# Piston mirror array: step height and reflectance from diffraction orders

## Problem

A gold-coated array with $M$ = 8 levels per period is lit at normal incidence at $\lambda$ = 1550 nm. The readings $P_m$, made for this exercise, are the powers in orders $m$ divided by the incident power. Their errors are independent.

| Order $m$ | $P_m$ | Relative standard uncertainty $u_m$ |
|---|---|---|
| 0 | 0.0120 | 0.03 |
| 1 (steered) | 0.883 | 0.01 |
| 2 | 0.0066 | 0.03 |

Find the step height $h$, the reflectance $R$ and the steering efficiency.

## Model

We treat the array as an infinite, periodic, scalar phase screen of flat, gapless mirrors with uniform $R$ and pitch $p\gg\lambda$. The time factor is $e^{-i\omega t}$. Mirror $j=0,\dots,M-1$ covers $jp<x<(j+1)p$ and is retracted by $jh$, which adds the round-trip phase

$$\varphi_j=\frac{4\pi jh}{\lambda}=2agj,\qquad a=\frac{\pi}{M},\qquad g=\frac{2Mh}{\lambda}.$$

We take $0<g<2$. Order $m$ leaves at $\sin\theta_m=m\lambda/(Mp)$. With $\operatorname{sinc}x=\sin x/x$, its amplitude is

$$c_m=\frac{1}{Mp}\int_0^{Mp}e^{i\varphi(x)-2iamx/p}\,dx=\frac{e^{-iam}\operatorname{sinc}(am)}{M}\sum_{j=0}^{M-1}e^{2iaj(g-m)}.$$

By Parseval's theorem the $\eta_m=|c_m|^2$ sum to one, so they are fractions of the reflected light and $P_m=R\eta_m$. The geometric sum gives

$$\eta_m=\operatorname{sinc}^2(am)\left[\frac{\sin\pi(g-m)}{M\sin a(g-m)}\right]^2.$$

For $m=1$ all terms add in phase at $g=1$, that is at $h=\lambda/(2M)$ = 96.9 nm. The steering efficiency then reaches its maximum,

$$\eta_1^{\max}=\left[\frac{\sin(\pi/M)}{\pi/M}\right]^2,$$

which is 0.9496 for this array.

## Inversion

For $g\ne1$, both $R$ and $\sin^2\pi g$ cancel from $P_0/P_1$:

$$q\equiv\operatorname{sinc}(a)\sqrt{\frac{P_0}{P_1}}=\frac{|\sin a(1-g)|}{\sin ag}=|\sin a\cot ag-\cos a|.$$

Hence

$$g=\frac1a\arctan\frac{\sin a}{\cos a\pm q},\qquad R=\frac{P_1}{\eta_1(g)},$$

with the upper sign for $g<1$. The readings give $q$ = 0.114. Order 2 decides between the signs, through

$$P_2=P_1\cos^2a\,\frac{\sin^2a(1-g)}{\sin^2a(2-g)}.$$

| Sign | $g$ | $R$ | Predicted $P_2$ |
|---|---|---|---|
| $+$ | 0.900 | 0.961 | 0.00664 |
| $-$ | 1.124 | 0.977 | 0.0156 |

The first prediction lies within one standard uncertainty of the reading, while the second exceeds twice the reading. We keep the first.

The choice of sign can be seen by plotting the ratios $P_0/P_1$ and $P_2/P_1$, which do not depend on $R$, against $g$ for $M$ = 8, with the readings as horizontal lines. The model's $P_0/P_1$ vanishes at $g=1$ and meets its reading once on each side, at $g$ = 0.900 and $g$ = 1.124. Only at the first of these does $P_2/P_1$ also match its reading.

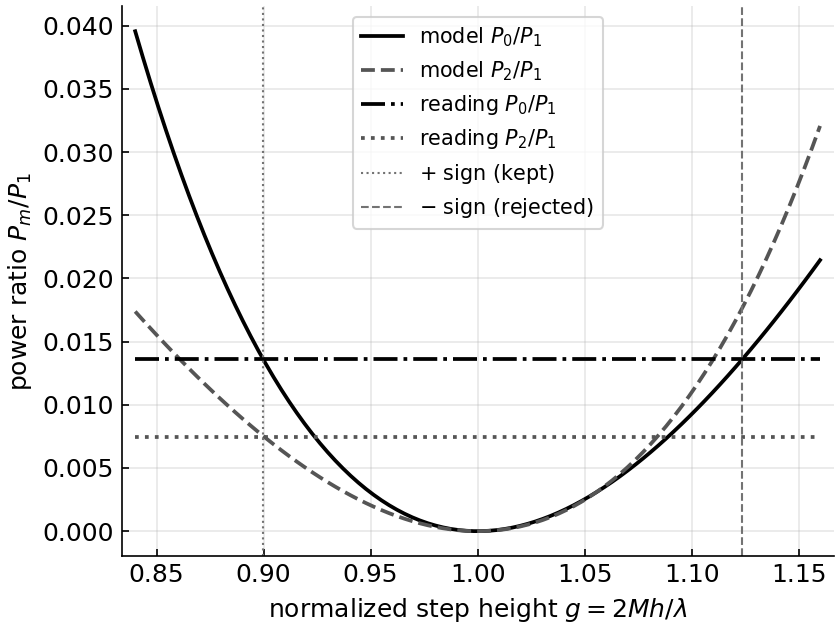

## Error propagation

We work to first order in the relative errors $\epsilon_m=\delta P_m/P_m$. Then $\delta q/q=(\epsilon_0-\epsilon_1)/2$. Differentiating $\pm q=\sin a\cot ag-\cos a$ gives

$$\delta g=-K(\epsilon_0-\epsilon_1),\qquad K=\frac{\sin a(1-g)\,\sin ag}{2a\sin a}.$$

The efficiency responds through

$$L=\frac{d\ln\eta_1}{dg}=2\left[a\cot a(1-g)-\pi\cot\pi(1-g)\right],$$

so that

$$\frac{\delta R}{R}=\epsilon_1-L\,\delta g=LK\epsilon_0+(1-LK)\epsilon_1.$$

Here $K$ = 0.0453 and $L$ = 0.653. Independent errors add in quadrature:

$$\sigma_g=|K|\sqrt{u_0^2+u_1^2},\qquad \frac{\sigma_R}{R}=\sqrt{(LKu_0)^2+(1-LK)^2u_1^2},$$

with $\sigma_h=\lambda\sigma_g/(2M)$ and $\sigma_{\eta_1}=\eta_1|L|\sigma_g$. A calibration error common to the readings, $\epsilon_0=\epsilon_1$, leaves $h$ and $\eta_1$ unchanged and passes in full into $R$.

## Result

The model's inferred values are:

- step height $h$ = 87.17 ± 0.14 nm;
- reflectance $R$ = 0.961 ± 0.009;
- steering efficiency $\eta_1$ = 0.9192 ± 0.0009.

Multiplying all displacements by $1/g$ = 1.111 brings the efficiency to $\eta_1^{\max}$ and raises the steered share of the incident power from 0.883 to 0.912.